# Duschinsky mixing and frequency change in short-time Raman amplitudes

A difference in curvature between two potential surfaces creates a pair of vibrational quanta at first order in time, whereas a difference in slope needs second order. Problems 1–4 derive this result and its effect on Raman amplitudes. Problems 5 and 6 treat modes without displacement, and Problems 7 and 8 apply the result to the out-of-plane overtones of a model of trans-butadiene.

## Premises and conventions

We take one ground and one excited electronic state in the Born–Oppenheimer approximation. Both surfaces are harmonic, with positive-definite Hessians. The transition dipole does not depend on the nuclear coordinates (Condon approximation). The molecule does not rotate and starts in its vibrational ground state $|0\rangle$. The Raman amplitude is the resonant term of the Kramers–Heisenberg–Dirac formula, with one damping energy $\Gamma>0$ for all excited levels.

Ground-state mode $k$ has the quantum $\varepsilon_k=\hbar\omega_k$, the dimensionless coordinate $q_k=(a_k+a_k^\dagger)/\sqrt2$ and the mass-weighted coordinate $Q_k=\sqrt{\hbar/\omega_k}\,q_k$. We write $\varepsilon$ for the diagonal matrix of the $\varepsilon_k$. Energies are counted from the level $|0\rangle$, so that $H_g=\sum_k\varepsilon_k a_k^\dagger a_k$. The excited-state Hamiltonian is $H_e=H_g+V_e-V_g$, with

$$V_e-V_g=E_{\rm vert}+\sum_k g_kq_k+\frac12\sum_{k,l}K_{kl}q_kq_l .$$

The gradients $g_k$ and the symmetric curvature matrix $K$ are real and have the dimension of energy. Since $\langle0|q_kq_l|0\rangle=\delta_{kl}/2$, the mean excitation energy is $\bar E=E_{\rm vert}+\tfrac14\operatorname{tr}K$. For a laser photon of energy $E_L$ we define

$$W=H_e-\bar E,\qquad \delta=\bar E-E_L,\qquad D=\delta-i\Gamma .$$

A positive detuning $\delta$ thus means excitation on the red side of $\bar E$. The moving wave packet is $|0(t)\rangle=e^{-iWt/\hbar}|0\rangle$, from which the phase factor of $\bar E$ has been removed.

## Problem 1. The curvature matrix

The excited state has vibrational quanta $\varepsilon'_m$ and normal coordinates $Q'_m$, with $Q_k=\sum_mR_{km}Q'_m+\text{const}$. The orthogonal matrix $R$ is the Duschinsky rotation. Express $K$ through these quantities, and write it out for two modes mixed by an angle $\theta$.

**Solution.** In the coordinates $Q_k$ the ground-state Hessian is $\varepsilon^2/\hbar^2$. The excited-state Hessian is $\Omega^2/\hbar^2$, where $\Omega=R\,\mathrm{diag}(\varepsilon'_m)R^T$. Substituting $q_k=\sqrt{\varepsilon_k}\,Q_k/\hbar$ in $V_e-V_g$ shows that the Hessians differ by $\sqrt{\varepsilon_k\varepsilon_l}\,K_{kl}/\hbar^2$. Hence

$$\Omega^2=\varepsilon^2+\varepsilon^{1/2}K\varepsilon^{1/2}.\tag{1}$$

For two modes we choose $R_{11}=R_{22}=\cos\theta$ and $R_{21}=-R_{12}=\sin\theta$. Then

$$\begin{aligned}K_{11}&=\frac{\varepsilon_1'^2\cos^2\theta+\varepsilon_2'^2\sin^2\theta-\varepsilon_1^2}{\varepsilon_1},\\K_{22}&=\frac{\varepsilon_1'^2\sin^2\theta+\varepsilon_2'^2\cos^2\theta-\varepsilon_2^2}{\varepsilon_2},\\K_{12}&=\frac{(\varepsilon_1'^2-\varepsilon_2'^2)\sin\theta\cos\theta}{\sqrt{\varepsilon_1\varepsilon_2}}.\end{aligned}\tag{2}$$

An unmixed mode has $K_{kk}=(\varepsilon_k'^2-\varepsilon_k^2)/\varepsilon_k$, which is negative if the mode softens on excitation. An off-diagonal element requires both a rotation and unequal excited-state frequencies. The rotation also changes the diagonal elements, so $K_{kk}$ contains both mixing and frequency change.

## Problem 2. Short times and large detuning

Let $|n\rangle$ be the eigenstates of $H_e$, with energies $E_n$. Apart from a dipole factor common to all bands, the amplitude for scattering into the ground-surface level $|f\rangle$ is

$$A_f=\sum_n\frac{\langle f|n\rangle\langle n|0\rangle}{E_n-E_L-i\Gamma}=\langle f|(D+W)^{-1}|0\rangle .$$

We call $|A_f|^2$ the strength of the band; it leaves out the photon-frequency factors of a cross section. Write $A_f$ as a time integral. Show that the term in $t^j$ of the overlap $\langle f|0(t)\rangle$ gives the term in $D^{-j-1}$ of the amplitude, and bound the remainder.

**Solution.** For real $w$ and $\Gamma>0$, the integral of $(i/\hbar)e^{-i(D+w)t/\hbar}$ over positive times is $1/(D+w)$. Applied to each eigenvalue of $W$, this gives

$$A_f=\frac i\hbar\int_0^\infty\langle f|0(t)\rangle\,e^{-iDt/\hbar}\,dt .\tag{3}$$

The term of order $j$ in the overlap is $\langle f|W^j|0\rangle(-it/\hbar)^j/j!$, and

$$\frac i\hbar\int_0^\infty\frac1{j!}\left(\frac{-it}{\hbar}\right)^je^{-iDt/\hbar}\,dt=\frac{(-1)^j}{D^{j+1}} .$$

The same terms follow from the finite geometric sum, which also supplies the remainder:

$$A_f=\sum_{j=0}^{p-1}\frac{(-1)^j\langle f|W^j|0\rangle}{D^{j+1}}+\frac{(-1)^p}{D^p}\langle f|(D+W)^{-1}W^p|0\rangle .\tag{4}$$

Let $d$ be the smallest value of $|D+w|$ over the eigenvalues $w$ of $W$. The modulus of the last term is at most $\|W^p|0\rangle\|/(|D|^pd)$. The norm is finite, because $W^p|0\rangle$ contains at most $2p$ quanta. Moreover $d\ge\Gamma$, and $d\ge\delta+w_0$, where $w_0$ is the lowest eigenvalue of $W$.

Taking $p=4$ shows that the series cut after its $D^{-3}$ term has an error of order $|D|^{-4}$. This holds on either side of the resonance at fixed $\Gamma$. On the red side, where $\delta+w_0>0$, it also holds for $\Gamma\to0$. The overlap through order $t^2$ therefore fixes the amplitude through order $D^{-3}$.

## Problem 3. The overlaps through second order in time

Find $\langle f|0(t)\rangle$ through order $t^2$ for a fundamental $|1_k\rangle$, a first overtone $|2_k\rangle$ and a combination $|1_k1_l\rangle$ with $k\ne l$.

**Solution.** We represent $a_k^\dagger$ by multiplication with a variable $z_k$, and $a_k$ by the derivative $\partial_k=\partial/\partial z_k$. The state $|0\rangle$ becomes the constant 1, and $|n_k\rangle$ becomes $z_k^n/\sqrt{n!}$. Moving all derivatives to the right in the quadratic part of the potential produces the constant $\tfrac14\operatorname{tr}K$, which cancels the one in $\bar E$. In vector notation,

$$W=z^T\Lambda\,\partial+\frac{g^T(z+\partial)}{\sqrt2}+\frac{z^TKz+\partial^TK\partial}{4},\qquad\Lambda=\varepsilon+\frac K2 .\tag{5}$$

One application to the ground state gives

$$W|0\rangle=\frac{g^Tz}{\sqrt2}+\frac{z^TKz}{4}.$$

The gradient creates one quantum and the curvature creates two. To read off two-quantum overlaps, let $S$ be any symmetric matrix. The polynomial $z^TSz/4$ contains $S_{kl}z_kz_l/2$ for each pair of different modes, and $S_{kk}z_k^2/4$ for each single mode. Its overlap with the corresponding normalised state is $c_{kl}S_{kl}$, where

$$c_{kl}=\frac12\quad(k\ne l),\qquad c_{kk}=\frac1{2\sqrt2}.$$

We now apply $W$ a second time. Terms of degree two arise in two ways. The gradient acts on the linear term and gives $(g^Tz)^2/2$. The operator $z^T\Lambda\,\partial$ acts on the quadratic term and gives $z^T(\Lambda K+K\Lambda)z/4$. Their sum is $z^TMz/4$, with

$$M_{kl}=2g_kg_l+(\varepsilon_k+\varepsilon_l)K_{kl}+(K^2)_{kl}.\tag{6}$$

The terms of degree one are $z^T\Lambda g/\sqrt2$ and $z^TKg/(2\sqrt2)$, which add up to $z^T(\varepsilon+K)g/\sqrt2$. Inserting these results in the exponential series, we obtain

$$\begin{aligned}\langle1_k|0(t)\rangle&=-\frac{i\,g_kt}{\sqrt2\,\hbar}-\frac{[(\varepsilon+K)g]_k\,t^2}{2\sqrt2\,\hbar^2}+O(t^3),\\\langle1_k1_l|0(t)\rangle&=-\frac{i\,K_{kl}t}{2\hbar}-\frac{M_{kl}t^2}{4\hbar^2}+O(t^3),\\\langle2_k|0(t)\rangle&=-\frac{i\,K_{kk}t}{2\sqrt2\,\hbar}-\frac{M_{kk}t^2}{4\sqrt2\,\hbar^2}+O(t^3).\end{aligned}\tag{7}$$

For $K=0$ the two-quantum overlaps start at order $t^2$, as $-g_kg_lt^2/(2\hbar^2)$ and $-g_k^2t^2/(2\sqrt2\,\hbar^2)$. A nonzero curvature element moves the start to order $t$, the order at which the fundamental of a displaced mode appears.

## Problem 4. Interference and the large-detuning limit

Convert the overlaps (7) into amplitudes. Determine how the curvature and gradient terms interfere, and find the limiting strength of a two-quantum band relative to a fundamental.

**Solution.** We write $A_k$ for a fundamental, $A_{kl}$ for a combination and $A_{kk}$ for a first overtone. Equation (4) gives

$$\begin{aligned}A_k&=\frac1{\sqrt2}\left[-\frac{g_k}{D^2}+\frac{[(\varepsilon+K)g]_k}{D^3}\right]+O(|D|^{-4}),\\A_{kl}&=c_{kl}\left[-\frac{K_{kl}}{D^2}+\frac{M_{kl}}{D^3}\right]+O(|D|^{-4}).\end{aligned}\tag{8}$$

In (7) the term in $t$ is imaginary and the term in $t^2$ is real. The transform (3) supplies one further factor proportional to $1/(iD)$ for each power of $t$, so for real $D$ the two contributions are in phase or in antiphase. For general $D$, the two retained terms of $A_{kl}$ have the squared modulus

$$\frac{c_{kl}^2}{|D|^4}\left[K_{kl}^2-\frac{2K_{kl}M_{kl}\,\delta}{\delta^2+\Gamma^2}+\frac{M_{kl}^2}{\delta^2+\Gamma^2}\right].\tag{9}$$

The middle term is the interference, and it is odd in the detuning. Suppose that the gradient part $2g_kg_l$ dominates $M_{kl}$. The interference is then destructive when $K_{kl}g_kg_l\delta>0$ and constructive when this product is negative. Reversing the direction of one coordinate leaves the product unchanged, so the rule does not depend on the sign convention of the modes. For an overtone with $K_{kk}<0$, the interference is constructive on the red side and destructive on the blue side.

The two retained terms have equal moduli at $|D|=|M_{kl}/K_{kl}|$. When the gradients dominate $M_{kl}$, this becomes $2|g_kg_l/K_{kl}|$. At larger detuning the curvature term is the larger one.

As a reference we take the fundamental of a mode $r$ with $g_r\ne0$ and define the relative strength $\rho_{kl}=|A_{kl}/A_r|^2$. For $|D|\to\infty$,

$$\rho_{kk}\to\frac{K_{kk}^2}{4g_r^2},\qquad\rho_{kl}\to\frac{K_{kl}^2}{2g_r^2}\quad(k\ne l).\tag{10}$$

A band driven by curvature thus keeps a finite strength relative to the fundamental, since both strengths fall as $|D|^{-4}$. If mode $r$ has no curvature terms, its own overtone has $M_{rr}=2g_r^2$, and $\rho_{rr}$ falls to zero as $g_r^2/|D|^2$.

## Problem 5. Even overtones of non-symmetric modes

Let both surfaces be invariant under a point group whose characters are all $\pm1$, and let each normal coordinate belong to one symmetry species. Which gradients, curvature elements and bands survive? Find the first nonvanishing order of $\langle(2n)_k|0(t)\rangle$ for a mode with $K_{kk}\neq0$.

**Solution.** A group operation sends $q_k$ to $\chi_kq_k$, where $\chi_k=\pm1$ is the character. Invariance of $V_e-V_g$ requires

$$g_k=\chi_kg_k,\qquad K_{kl}=\chi_k\chi_lK_{kl}$$

for every operation. Hence $g_k=0$ for each mode that is not totally symmetric, and $K_{kl}=0$ between modes of different species. Such a non-symmetric mode is undisplaced, but symmetry puts no restriction on its $K_{kk}$ or on its mixing with modes of its own species.

The operations commute with $W$ and leave $|0\rangle$ unchanged, so $|0(t)\rangle$ stays totally symmetric. A number state acquires the factor $\prod_k\chi_k^{n_k}$, and its overlap with the packet vanishes at all times unless this factor is 1 for every operation. The fundamental and the odd-quantum overtones of a non-symmetric mode therefore have zero amplitude. Even-quantum overtones are allowed, as are combinations of two modes of the same species.

Each application of $W$ adds at most two quanta. The state $|(2n)_k\rangle$ is first reached after $n$ applications, each of which must use the term $K_{kk}z_k^2/4$. With $z_k^{2n}=\sqrt{(2n)!}\,|(2n)_k\rangle$ we find

$$\langle(2n)_k|0(t)\rangle=\frac{\sqrt{(2n)!}}{n!}\left(-\frac{iK_{kk}t}{4\hbar}\right)^n+O(t^{n+1}).\tag{11}$$

For $n=1$ this is the linear term in (7). By (4), the strengths of the even overtones fall as $|D|^{-2n-2}$ at large detuning.

## Problem 6. Amplitudes to all orders

For $\delta+w_0>0$, reduce the amplitudes to single integrals of known functions. Treat (a) a set of undisplaced modes with any $K$, and (b) one displaced mode without curvature terms.

**Solution.** Every eigenvalue of $D+W$ now has a positive real part, so

$$A_f=\int_0^\infty e^{-Ds}\langle f|e^{-sW}|0\rangle\,ds .\tag{12}$$

The real variable $s$ takes the place of $it/\hbar$. The state $\psi=e^{-sW}|0\rangle$ obeys $\dot\psi=-W\psi$, where the dot means $d/ds$.

**(a)** We put $g=0$ and try $\psi=N\exp(z^TBz/2)$, with symmetric $B$, $B(0)=0$ and $N(0)=1$. Using (5) and comparing the terms of degree two and zero gives

$$\dot B=-\tfrac12K-\Lambda B-B\Lambda-\tfrac12BKB,\qquad\dot N=-\tfrac14N\operatorname{tr}(KB).$$

The first equation is solved by $B=XY^{-1}$ if

$$\dot Y=\Lambda Y+\tfrac12KX,\qquad\dot X=-\tfrac12KY-\Lambda X,$$

with $X(0)=0$ and $Y(0)$ the unit matrix. The sum $P=Y+X$ obeys $\dot P=\varepsilon(Y-X)$, and the difference obeys $\dot Y-\dot X=(\varepsilon+K)P$. By (1), $\ddot P=\varepsilon^{1/2}\Omega^2\varepsilon^{-1/2}P$. The initial conditions then give

$$\begin{aligned}P&=\varepsilon^{1/2}\left[\cosh(s\Omega)+\Omega^{-1}\sinh(s\Omega)\,\varepsilon\right]\varepsilon^{-1/2},\\Y&=\tfrac12(P+\varepsilon^{-1}\dot P),\qquad X=\tfrac12(P-\varepsilon^{-1}\dot P).\end{aligned}\tag{13}$$

The derivative of $\ln\det Y$ is $\operatorname{tr}(\Lambda+KB/2)$, so that

$$N=\frac{e^{s\operatorname{tr}\Lambda/2}}{\sqrt{\det Y}} .\tag{14}$$

The overlap with $|0\rangle$ is $N$, and the two-quantum overlaps are $2c_{kl}B_{kl}N$. For a single mode these formulas reduce to

$$Y=\cosh s\varepsilon'+\frac{\Lambda}{\varepsilon'}\sinh s\varepsilon',\qquad B=-\frac{K\sinh s\varepsilon'}{2\varepsilon'Y}.$$

At small $s$ we have $B\approx-Ks/2$, which reproduces the linear term of the overtone in (7).

**(b)** For $K=0$ we try $\psi=N_de^{\beta z}$. Comparing powers of $z$ gives $\dot\beta=-\varepsilon\beta-g/\sqrt2$ and $\dot N_d=-g\beta N_d/\sqrt2$. With $\beta(0)=0$ and $N_d(0)=1$,

$$\beta=-\frac{g\,(1-e^{-\varepsilon s})}{\sqrt2\,\varepsilon},\qquad\ln N_d=\frac{g^2}{2\varepsilon^2}\left(\varepsilon s-1+e^{-\varepsilon s}\right).\tag{15}$$

The overlaps with zero, one and two quanta are $N_d$, $\beta N_d$ and $\beta^2N_d/\sqrt2$.

If $W$ is a sum over independent groups of modes, the overlap in (12) is the product of the overlaps of the groups. A group that ends in its ground state contributes its factor $N$ or $N_d$.

## Problem 7. Out-of-plane bands of trans-butadiene

Model trans-butadiene, $\mathrm{C_4H_6}$, as ten nuclei in the $xy$ plane, forming five pairs that are exchanged by inversion through the origin. Assume that both surfaces have the resulting $C_{2h}$ symmetry. Classify the out-of-plane modes and list their allowed one- and two-quantum bands.

**Solution.** Each pair of nuclei has two out-of-plane displacement patterns. Motion in the same direction is even under the twofold rotation and odd under inversion, so it belongs to $a_u$. Motion in opposite directions is odd under the rotation and even under inversion, so it belongs to $b_g$.

The ten displacements span $5a_u+5b_g$. We remove the translation perpendicular to the plane ($a_u$) and the rotations about $x$ and $y$ (both $b_g$). This leaves the vibrations $4a_u+3b_g$.

None of the seven is totally symmetric. By Problem 5 their gradients vanish, and so do their fundamental amplitudes under the Condon premise. The out-of-plane part of $K$ consists of a $4\times4$ block and a $3\times3$ block. Its diagonal elements drive seven first overtones. Its off-diagonal elements drive six combinations within $a_u$ and three within $b_g$. The twelve combinations of an $a_u$ mode with a $b_g$ mode have the species $b_u$ and zero amplitude.

## Problem 8. Strengths of the out-of-plane overtones

Keep two mixed $a_u$ modes, one unmixed $b_g$ mode and one displaced, totally symmetric in-plane mode. All other modes have no gradient and no curvature terms, so they contribute a factor of 1. Energies are quoted as wavenumbers. The following parameters are assumed, and the results belong to this model rather than to the real molecule.

| Mode | Species | $\varepsilon_k$ (cm⁻¹) | $\varepsilon'_k$ (cm⁻¹) | $g_k$ (cm⁻¹) |
|---|---|---|---|---|
| 1 | $a_u$ | 1000 | 800 | 0 |
| 2 | $a_u$ | 500 | 300 | 0 |
| 3 | $b_g$ | 900 | 600 | 0 |
| 4 | $a_g$ | 1600 | 1600 | 2000 |

Modes 1 and 2 are mixed by an assumed angle $\theta$ of 0.35 rad. Take $\Gamma\to0$ and the detunings $\delta_1$ = 10000 cm⁻¹ and $\delta_2$ = 20000 cm⁻¹.

(a) Find $K$ and check that both detunings satisfy $\delta+w_0>0$. (b) Compare the short-time amplitudes with the all-order ones at $\delta_2$. (c) Find the strengths relative to the fundamental $\nu_4$. (d) Separate the effect of mixing from that of frequency change.

**Solution.** **(a)** Equation (2) gives $K_{11}$ = −425 cm⁻¹, $K_{22}$ = −191 cm⁻¹ and $K_{12}$ = 251 cm⁻¹. The unmixed mode has $K_{33}$ = −500 cm⁻¹.

The lowest eigenvalue of $W$ is the change in zero-point energy, less the relaxation energy of mode 4 and the constant absorbed in $\bar E$:

$$w_0=\frac12\sum_{k=1}^3(\varepsilon'_k-\varepsilon_k)-\frac{g_4^2}{2\varepsilon_4}-\frac14\operatorname{tr}K .$$

Its value is -1321 cm⁻¹. Both detunings exceed $-w_0$, so (12) applies and the limit $\Gamma\to0$ is allowed.

**(b)** The table lists $\delta_2^2A_f$ in cm⁻¹. The columns "Order $t$" and "Through $t^2$" use the first term and both terms of (8). The last column is the integral (12) with the overlaps (13)–(15).

| Band | Shift (cm⁻¹) | Order $t$ | Through $t^2$ | All orders |
|---|---|---|---|---|
| $\nu_4$ | 1600 | -1414 | -1301 | -1327 |
| $2\nu_1$ | 2000 | 150.1 | 139.4 | 142.1 |
| $2\nu_2$ | 1000 | 67.4 | 65.8 | 66.8 |
| $\nu_1+\nu_2$ | 1500 | -125.3 | -119.7 | -121.6 |
| $2\nu_3$ | 1800 | 176.8 | 165.3 | 168.3 |

Among the five bands, the largest relative deviation of the result through $t^2$ from the all-order amplitude is 1.9 %. The out-of-plane modes have no gradient, so their $t^2$ terms come from the last two terms of (6).

**(c)** The next table gives $\rho$ in percent. The first two numerical columns are the limits (10), without and with mixing. The last two are all-order values with mixing.

| Band | Limit, $\theta=0$ | Limit, mixed | At $\delta_1$ | At $\delta_2$ |
|---|---|---|---|---|
| $2\nu_1$ | 0.810 | 1.13 | 1.17 | 1.15 |
| $2\nu_2$ | 0.640 | 0.227 | 0.281 | 0.253 |
| $\nu_1+\nu_2$ | 0 | 0.785 | 0.898 | 0.840 |
| $2\nu_3$ | 1.56 | 1.56 | 1.65 | 1.61 |
| $2\nu_4$ | 0 | 0 | 2.46 | 0.760 |

From $\delta_1$ to $\delta_2$, the largest fractional change among the four out-of-plane values of $\rho$ is 9.9 %. Over the same interval the value for the gradient-driven overtone $2\nu_4$ falls by a factor of 3.23.

The leading amplitudes of $2\nu_3$ and $2\nu_4$ have the moduli $|K_{33}|/(2\sqrt2\,\delta^2)$ and $g_4^2/(\sqrt2\,\delta^3)$. They are equal at $\delta=2g_4^2/|K_{33}|$, which is 16000 cm⁻¹ and lies between the two detunings. The all-order values show the same reversal: $2\nu_4$ is the stronger band at $\delta_1$, and the overtone of the undisplaced mode 3 is the stronger one at $\delta_2$.

**(d)** At $\theta=0$, $W$ is even in $q_1$ and in $q_2$ separately. The combination $\nu_1+\nu_2$ then vanishes at every detuning, while the frequency changes still produce both overtones. In this model a nonzero combination band therefore implies Duschinsky mixing. At large detuning its strength relative to $2\nu_1$ is $2K_{12}^2/K_{11}^2$, here 0.696.

Mixing also changes the overtones. It raises the limiting strength of $2\nu_1$ by a factor of 1.39 and lowers that of $2\nu_2$ to 0.355 of its unmixed value. The reason for the decrease is seen in (2): the rotation mixes the stiffer excited-state mode into the coordinate $q_2$ and offsets its softening. The element $K_{22}$ passes through zero when

$$\sin^2\theta=\frac{\varepsilon_2^2-\varepsilon_2'^2}{\varepsilon_1'^2-\varepsilon_2'^2},$$

that is, at an angle of 0.570 rad. There the overtone $2\nu_2$ loses its term linear in $t$, although both $a_u$ frequencies change on excitation. By (6) and (8), its amplitude then starts as $K_{12}^2/(2\sqrt2\,D^3)$. The limiting strength of an out-of-plane overtone thus measures the magnitude of the curvature change along the ground-state coordinate, and that of a combination measures the magnitude of the cross curvature between two such coordinates.

To separate mixing from frequency change, the figure follows the limits (10) for the three $a_u$ bands as $\theta$ varies, with all vibrational quanta and $g_4$ held at their assumed values. At $\theta=0$ the frequency changes produce only the two overtones, while the combination $\nu_1+\nu_2$ grows from zero as $\sin^2 2\theta$. Over the range shown $2\nu_1$ gains strength steadily, whereas the limit for $2\nu_2$ falls to zero at 0.570 rad and rises again once $K_{22}$ has changed sign.

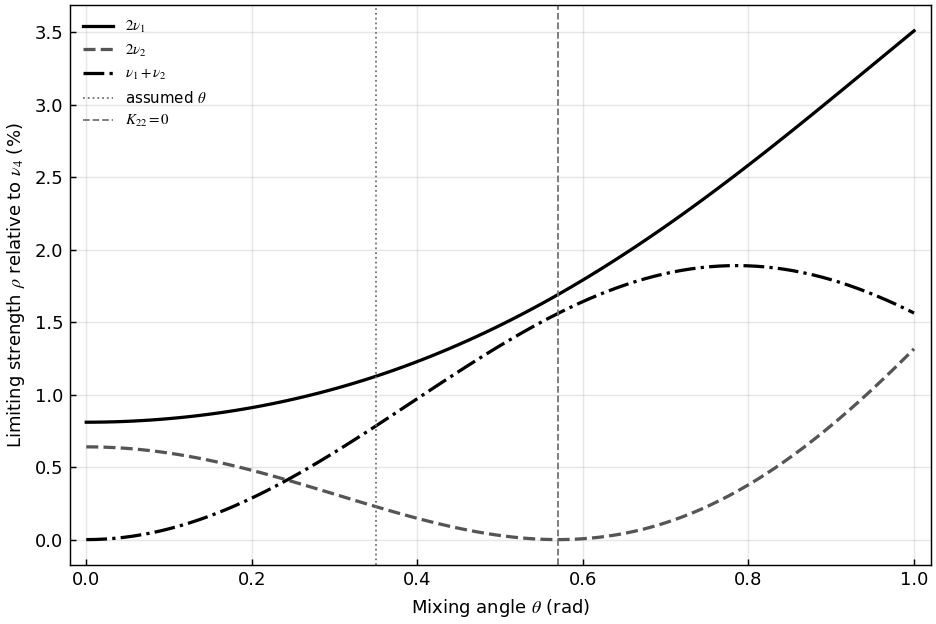

